\paragraph{Which length is the control parameter.}
A lamellar block copolymer film of $N$ layers, each of equilibrium period $L_0$, fills the gap between two rigid parallel plates and is unstrained at the spacing $d=NL_0$. The $z$ axis is normal to the plates, $\mathbf r=(x,y)$ is the position in their plane, and $\nabla_\perp$ is the gradient with respect to $\mathbf r$. The lower plate stays at $z=0$ and the upper one is moved to $z=D=d+\delta$. The threshold derived below is a condition on the \emph{increase} $\delta$ of the separation, counted positive for dilation. The imposed strain is $\varepsilon=\delta/d$.

\paragraph{What is assumed.}
Four premises define the model.

(i) The film is a continuum at fixed temperature, without dislocations or thermal fluctuations. It is described by a smooth function $\phi(\mathbf r,z)$ whose level surfaces $\phi=jL_0$, with integer $j$, separate successive periods. The local period is therefore $L=L_0/|\nabla\phi|$, and the layer normal is $\hat{\mathbf n}=\nabla\phi/|\nabla\phi|$.

(ii) The free energy per unit volume of the deformed film is
\begin{equation}\label{eq:f}
f=\frac B2\,e^2+\frac K2\,(\nabla\cdot\hat{\mathbf n})^2,
\qquad e=\frac{L-L_0}{L}=1-|\nabla\phi| ,
\end{equation}
with constant positive layer modulus $B$ and bending modulus $K$. Material is exchanged along the layers with a reservoir of unstrained melt, against which $f$ is measured, so no volume constraint acts on $\phi$.

(iii) The outermost surfaces are anchored: $\phi=0$ on the lower plate and $\phi=NL_0$ on the upper one. This fixes the number of layers.

(iv) The film is laterally unbounded. Deformations are periodic in $\mathbf r$ with freely chosen periods, and $\langle\cdots\rangle$ is the average over $\mathbf r$. The free energy per unit plate area is $\mathcal F=\int\langle f\rangle\,dz$.

A state is called locally stable if the second-order change of $\mathcal F$ at fixed $\delta$ is positive for every nonzero perturbation that respects the anchoring, and unstable if it is negative for some such perturbation. Since $B$ is an energy per volume and $K$ an energy per length, the moduli define the elastic length
\begin{equation}\label{eq:lambda}
\lambda=(K/B)^{1/2}.
\end{equation}

\paragraph{Why a quadratic term stays in the strain.}
Define the layer displacement by $u=z-\phi$, as a function of position in the deformed film. Then
\begin{equation}\label{eq:efull}
e=1-\sqrt{(1-\partial_z u)^2+|\nabla_\perp u|^2}.
\end{equation}
To expand this consistently, take $\eta=\lambda/d\ll1$. Let $u$ and $\delta$ be of order $\lambda$, and let $u$ vary over the distance $d$ across the film and over $(\lambda d)^{1/2}$ along it; the threshold and wavelength found below have these scales. The three quantities $\partial_z u$, $|\nabla_\perp u|^2$ and $\lambda\nabla_\perp^2u$ are then each of order $\eta$. The square of the slope is thus of the same order as the first power of $\partial_z u$, and both must be kept.

The in-plane part of $\hat{\mathbf n}$ is $-\nabla_\perp u$, up to a relative correction of order $\eta$. Its $z$ component differs from unity by a term of order $\eta$, which contributes a term of order $\eta^2$ to $\lambda\nabla\cdot\hat{\mathbf n}$. Hence
\begin{equation}\label{eq:expand}
e=\partial_z u-\tfrac12|\nabla_\perp u|^2+O(\eta^2),
\qquad
\lambda\nabla\cdot\hat{\mathbf n}=-\lambda\nabla_\perp^2u+O(\eta^2).
\end{equation}
Moving the upper limit of integration from $D$ to $d$ changes $\mathcal F$ by a relative amount of order $\eta$. To leading order, therefore,
\begin{equation}\label{eq:F}
\mathcal F=\int_0^d\Big\langle\frac B2\Big(\partial_z u-\tfrac12|\nabla_\perp u|^2\Big)^2+\frac K2(\nabla_\perp^2u)^2\Big\rangle dz ,
\end{equation}
and premise (iii) becomes $u=0$ at $z=0$ and $u=\delta$ at $z=d$.

\paragraph{Why that term has a minus sign.}
If layers repeat at a fixed distance along $z$ and are tilted by an angle $\theta$, their period measured along their own normal is that distance times $\cos\theta$. Tilt therefore shortens the period and relieves a dilation. A rigid rotation of the unstrained stack checks the coefficient. It has $u=z(1-\cos\theta)+x\sin\theta$, for which Eq.~\eqref{eq:efull} gives $e=0$, while
\begin{equation}\label{eq:rot}
\partial_z u-\tfrac12(\partial_x u)^2=1-\cos\theta-\tfrac12\sin^2\theta=\tfrac12(1-\cos\theta)^2 .
\end{equation}
The right side is of order $\theta^4$. With any other coefficient of $(\partial_x u)^2$, a rotation would produce a false strain of order $\theta^2$.

\paragraph{The state whose stability is tested.}
For a displacement that depends on $z$ alone, Eq.~\eqref{eq:F} is the integral of $(B/2)(\partial_z u)^2$, and its Euler--Lagrange equation is $\partial_z^2u=0$. The boundary values select $u=\varepsilon z$. This flat state has the free energy $\mathcal F_0=Bd\varepsilon^2/2$ and is held by the tensile stress $\sigma=d\mathcal F_0/d\delta=B\varepsilon$.

Now put $u=\varepsilon z+w$, with $w=0$ on both plates. The strain becomes $\varepsilon+\partial_z w-\frac12|\nabla_\perp w|^2$. On squaring it, the term linear in $w$ contributes $B\varepsilon\int_0^d\langle\partial_z w\rangle dz$, which vanishes by the anchoring. The flat state is therefore stationary at every $\varepsilon$, and the remaining terms are
\begin{equation}\label{eq:dF}
\mathcal F-\mathcal F_0=\int_0^d\Big\langle\frac B2\Big(\partial_z w-\tfrac12|\nabla_\perp w|^2\Big)^2-\frac{B\varepsilon}2|\nabla_\perp w|^2+\frac K2(\nabla_\perp^2w)^2\Big\rangle dz .
\end{equation}
The part of second order in $w$ is
\begin{equation}\label{eq:F2}
\mathcal F_2=\frac B2\int_0^d\Big\langle(\partial_z w)^2-\varepsilon|\nabla_\perp w|^2+\lambda^2(\nabla_\perp^2w)^2\Big\rangle dz .
\end{equation}
The middle term comes from the product of the imposed strain and the tilt term in Eq.~\eqref{eq:expand}. For $\varepsilon\le0$ no term is negative, and the first is positive for every nonzero $w$ that vanishes on the plates. A compressed or unstrained flat stack is thus locally stable.

\paragraph{Why one sinusoid is enough.}
Any admissible $w$ can be expanded in a sine series across the film and a Fourier series along it:
\begin{equation}\label{eq:modes}
w=\sum_{m\ge1}\sum_{\mathbf q}a_{m\mathbf q}\sin(k_mz)\cos(\mathbf q\cdot\mathbf r+\chi_{m\mathbf q}),
\qquad k_m=\frac{m\pi}{d}.
\end{equation}
The amplitudes $a_{m\mathbf q}$ and phases $\chi_{m\mathbf q}$ are real, and each pair $\pm\mathbf q$ is counted once. Terms with $\mathbf q=0$ enter Eq.~\eqref{eq:F2} through $(\partial_z w)^2$ alone, so they raise $\mathcal F_2$ and can be dropped from the search for an instability. Cross terms between different $\mathbf q$ vanish in the lateral average, and those between different $m$ vanish in the integral over $z$. In each remaining term the lateral average of a squared sine or cosine is $1/2$, and its integral across the film is $d/2$. With $q=|\mathbf q|$,
\begin{equation}\label{eq:diag}
\mathcal F_2=\frac{Bd}{8}\sum_{m,\mathbf q}a_{m\mathbf q}^2\left(k_m^2-\varepsilon q^2+\lambda^2q^4\right).
\end{equation}
This is a sum of independent squares. It is positive for all perturbations if every bracket is positive, and it can be made negative as soon as one bracket is negative. Testing the modes one at a time therefore settles local stability against every admissible shape.

\paragraph{The minimum over modes.}
The bracket of the mode $(m,q)$ changes sign at the strain
\begin{equation}\label{eq:neutral}
\varepsilon_m(q)=\frac{k_m^2}{q^2}+\lambda^2q^2=2\lambda k_m+\Big(\frac{k_m}{q}-\lambda q\Big)^2 .
\end{equation}
The term $k_m^2/q^2$ penalises long waves: they need a large amplitude to reach a given tilt, and that amplitude must fall to zero at the plates by squeezing and stretching the layers. The term $\lambda^2q^2$ penalises short waves, which have a large curvature at a given tilt. The completed square shows that the least value is $2\lambda k_m$, reached at $q^2=k_m/\lambda$. This value increases with $m$, so the first unstable mode has $m=1$. The critical strain is $\varepsilon_c=2\pi\lambda/d$, and
\begin{equation}\label{eq:result}
\delta_c=2\pi\Big(\frac KB\Big)^{1/2},
\qquad
q_c^2=\frac{\pi}{\lambda d}=\frac\pi d\Big(\frac BK\Big)^{1/2}.
\end{equation}
Under premises (i)--(iv), and to leading order in $\lambda/d$, the flat lamellae are locally stable for $\delta<\delta_c$ and buckle when the plate separation exceeds $d+\delta_c$.

\paragraph{What the threshold implies.}
The thickness cancels from $\delta_c$ because the critical strain is proportional to $1/d$. It remains in the critical stress and in the wavelength:
\begin{equation}\label{eq:stress}
\sigma_c=B\varepsilon_c=\frac{2\pi(KB)^{1/2}}{d},
\qquad
\Lambda_c=\frac{2\pi}{q_c}=2(\pi\lambda d)^{1/2}.
\end{equation}
Thus $\delta_c$ is of order $\lambda$ and $\Lambda_c$ of order $(\lambda d)^{1/2}$, as the expansion required. At threshold the three terms in the bracket of Eq.~\eqref{eq:diag} stand in the ratio $1:-2:1$, so the gain from tilt pays for equal costs of layer compression and bending. The bracket does not depend on the direction of $\mathbf q$, so Eq.~\eqref{eq:result} fixes the magnitude of the wavevector and leaves its direction free.

For $\varepsilon>\varepsilon_c$ the bracket with $m=1$, a quadratic in $q^2$, is negative between the roots
\begin{equation}\label{eq:band}
q_\pm^2=\frac{\varepsilon\pm\sqrt{\varepsilon^2-\varepsilon_c^2}}{2\lambda^2}.
\end{equation}
This band shrinks to $q_c$ as $\varepsilon$ decreases to $\varepsilon_c$. By Eq.~\eqref{eq:neutral}, the flat state becomes unstable to modes of order $m$ at $\delta=m\delta_c$.

\paragraph{What limits the amplitude.}
Equation~\eqref{eq:diag} leaves the amplitude open, so the higher terms of Eq.~\eqref{eq:dF} are needed. Restrict the pattern to stripes that vary along $x$, set $k=\pi/d$ and $q=q_c$, and count $\varepsilon-\varepsilon_c$ as of second order in the amplitude $a$ of the critical mode $w_1=a\sin kz\cos qx$. The higher terms in the energy density are $-(B/2)\,\partial_z w\,(\partial_x w)^2$ and $(B/8)(\partial_x w)^4$.

The cubic term averages to zero for $w_1$ alone, since $\langle\cos qx\sin^2qx\rangle=0$. Its functional derivative at $w_1$, obtained by integration by parts, does not vanish:
\begin{equation}\label{eq:force}
\frac B2\,\partial_z\big[(\partial_xw_1)^2\big]+B\,\partial_x\big[\partial_zw_1\,\partial_xw_1\big]
=\frac{Bkq^2a^2}{4}\sin2kz\,(1-3\cos2qx).
\end{equation}
It drives a correction of order $a^2$ with the same two spatial forms,
\begin{equation}\label{eq:w2}
w_2=\sin2kz\,(b_0+b_2\cos2qx),
\end{equation}
which enters the energy at the same order, $a^4$, as the quartic term.

There are three contributions to $(\mathcal F-\mathcal F_0)/(Bd)$ beyond that of $w_1$ in Eq.~\eqref{eq:diag}. The quartic term gives $\frac18(\frac38)^2q^4a^4$, because the mean of the fourth power of a sine is $3/8$. The quadratic energy of $w_2$, evaluated with the threshold relations $\varepsilon_cq^2=2k^2$ and $\lambda^2q^4=k^2$, gives $k^2b_0^2+\frac18(4-8+16)k^2b_2^2$. The cubic term gives the mean over the film of $w_2/B$ times Eq.~\eqref{eq:force}. Together,
\begin{equation}\label{eq:landau}
\begin{split}
\frac{\mathcal F-\mathcal F_0}{Bd}={}&-\frac{\varepsilon-\varepsilon_c}{8}q^2a^2+\frac{9}{512}q^4a^4+k^2b_0^2+\frac32k^2b_2^2\\
&+\frac{kq^2a^2}{16}(2b_0-3b_2).
\end{split}
\end{equation}
Minimising over $b_0$ and $b_2$ gives $b_2=-b_0=q^2a^2/(16k)$. The coefficient of $q^4a^4$ is thereby lowered to $(9-2-3)/512=1/128$, which is still positive. The minimum over $a$ then lies at $q^2a^2=8(\varepsilon-\varepsilon_c)$, or, with Eq.~\eqref{eq:result},
\begin{equation}\label{eq:amp}
a=4\lambda\Big(\frac{\delta}{\delta_c}-1\Big)^{1/2}
\end{equation}
to leading order in $\delta/\delta_c-1$. The stripe amplitude thus grows continuously from zero. At this minimum $\mathcal F=\mathcal F_0-\frac12Bd(\varepsilon-\varepsilon_c)^2$, and differentiation with respect to $\delta$ gives $\sigma=B\varepsilon_c$. To first order in $\varepsilon-\varepsilon_c$, the stripes take up further plate displacement at constant stress.

\paragraph{What the small-strain expansion drops.}
The threshold can also be found from Eq.~\eqref{eq:f} without expanding in $\eta$. Put $s=d/D$ and $\phi=sz-w$ on $0\le z\le D$, with $w=0$ on the plates. To second order in $w$ the strain is $e=1-s+\partial_zw-|\nabla_\perp w|^2/(2s)$, and to first order $\nabla\cdot\hat{\mathbf n}=-\nabla_\perp^2w/s$. The linear term again integrates to zero. Since $(1-s)/s=\varepsilon$,
\begin{equation}\label{eq:finite}
\mathcal F_2=\frac B2\int_0^D\Big\langle(\partial_z w)^2-\varepsilon|\nabla_\perp w|^2+\frac{\lambda^2}{s^2}(\nabla_\perp^2w)^2\Big\rangle dz .
\end{equation}
This is Eq.~\eqref{eq:F2} with $d$ replaced by $D$ and $\lambda$ by $\lambda/s$. The critical strain is $2\pi\lambda/(sD)=2\pi\lambda/d$, so for the energy density \eqref{eq:f} the value of $\delta_c$ is unchanged. The squared critical wavevector becomes $\pi s/(\lambda D)=s^2q_c^2$, and the critical wavelength is
\begin{equation}\label{eq:wavefinite}
\tilde\Lambda_c=(1+\varepsilon_c)\,\Lambda_c .
\end{equation}

\paragraph{What the fixed layer number excludes.}
Compare flat stacks of $N$ and $N+1$ layers in the same gap $D$. Adding a whole period leaves the same block in contact with each plate, so the surface energies are taken to be equal. By Eq.~\eqref{eq:f}, a flat stack of $N'$ layers has $e=1-N'L_0/D$ and the free energy $\mathcal F^{(N')}=B(D-N'L_0)^2/(2D)$. Hence
\begin{equation}\label{eq:extra}
\mathcal F^{(N+1)}-\mathcal F^{(N)}=\frac{BL_0}{2D}\,(L_0-2\delta),
\end{equation}
which is negative for $\delta>L_0/2$. The undulation threshold comes before this crossing if $\lambda<L_0/(4\pi)$. If $\lambda>L_0/(4\pi)$, the flat $N$-layer film is metastable for $L_0/2<\delta<\delta_c$: it is locally stable, but its free energy exceeds that of the stack with one more layer. Premises (i) and (iii) exclude the passage between the two, and Eq.~\eqref{eq:result} then marks the limit of local stability of the metastable film.

\paragraph{A ten-layer film.}
Take a model film with $N=10$, $L_0=30$~nm and $\lambda=3$~nm. Its unstrained thickness is $d=300$~nm, and the expansion parameter is $\eta=0.010$. Equation~\eqref{eq:result} gives a critical increase of separation $\delta_c=18.8$~nm, so the layers buckle at a plate separation of 318.8~nm. The critical strain is 6.28\%, and the critical stress is $\sigma_c=0.0628\,B$.

The first wavevector is $q_c=0.0591$~nm$^{-1}$. It corresponds to $\Lambda_c=106$~nm, or 3.54 lamellar periods. Keeping the finite strain, as in Eq.~\eqref{eq:wavefinite}, gives $\tilde\Lambda_c=113$~nm at the same $\delta_c$.

At an imposed increase $\delta=20$~nm, which lies between $\delta_c$ and $2\delta_c$, the unstable modes of the flat state have $m=1$. By Eq.~\eqref{eq:band} their wavelengths run from 89.4~nm to 127~nm. Equation~\eqref{eq:amp} gives stripes with a leading-order amplitude of 3.0~nm at the midplane.

The minimum of the lower curve in the figure, at $\Lambda_c=106$~nm and $\delta_c=18.8$~nm, marks the onset of buckling; the curves are the thresholds $\delta=d\,\varepsilon_m(q)$ of Eq.~\eqref{eq:neutral} against the wavelength $\Lambda=2\pi/q$, for $d=300$~nm and $\lambda=3$~nm. The flat state is unstable to a mode above its curve, which rises at short wavelengths because of bending and at long ones because the layers must be squeezed and stretched. The line $\delta=20$~nm cuts the $m=1$ curve at the two edges of the unstable band and stays well below the $m=2$ curve, whose minimum is $2\delta_c=37.7$~nm.

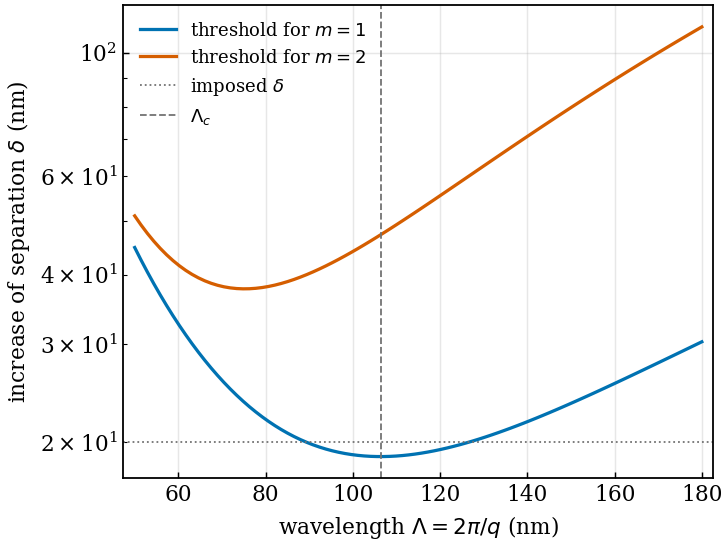

The elastic length of this film exceeds $L_0/(4\pi)=2.39$~nm. By Eq.~\eqref{eq:extra}, the flat eleven-layer stack has the lower free energy beyond $\delta=15$~nm. The flat ten-layer film is therefore metastable from there up to $\delta_c=18.8$~nm, where, with its layer number held fixed, it becomes unstable to undulation.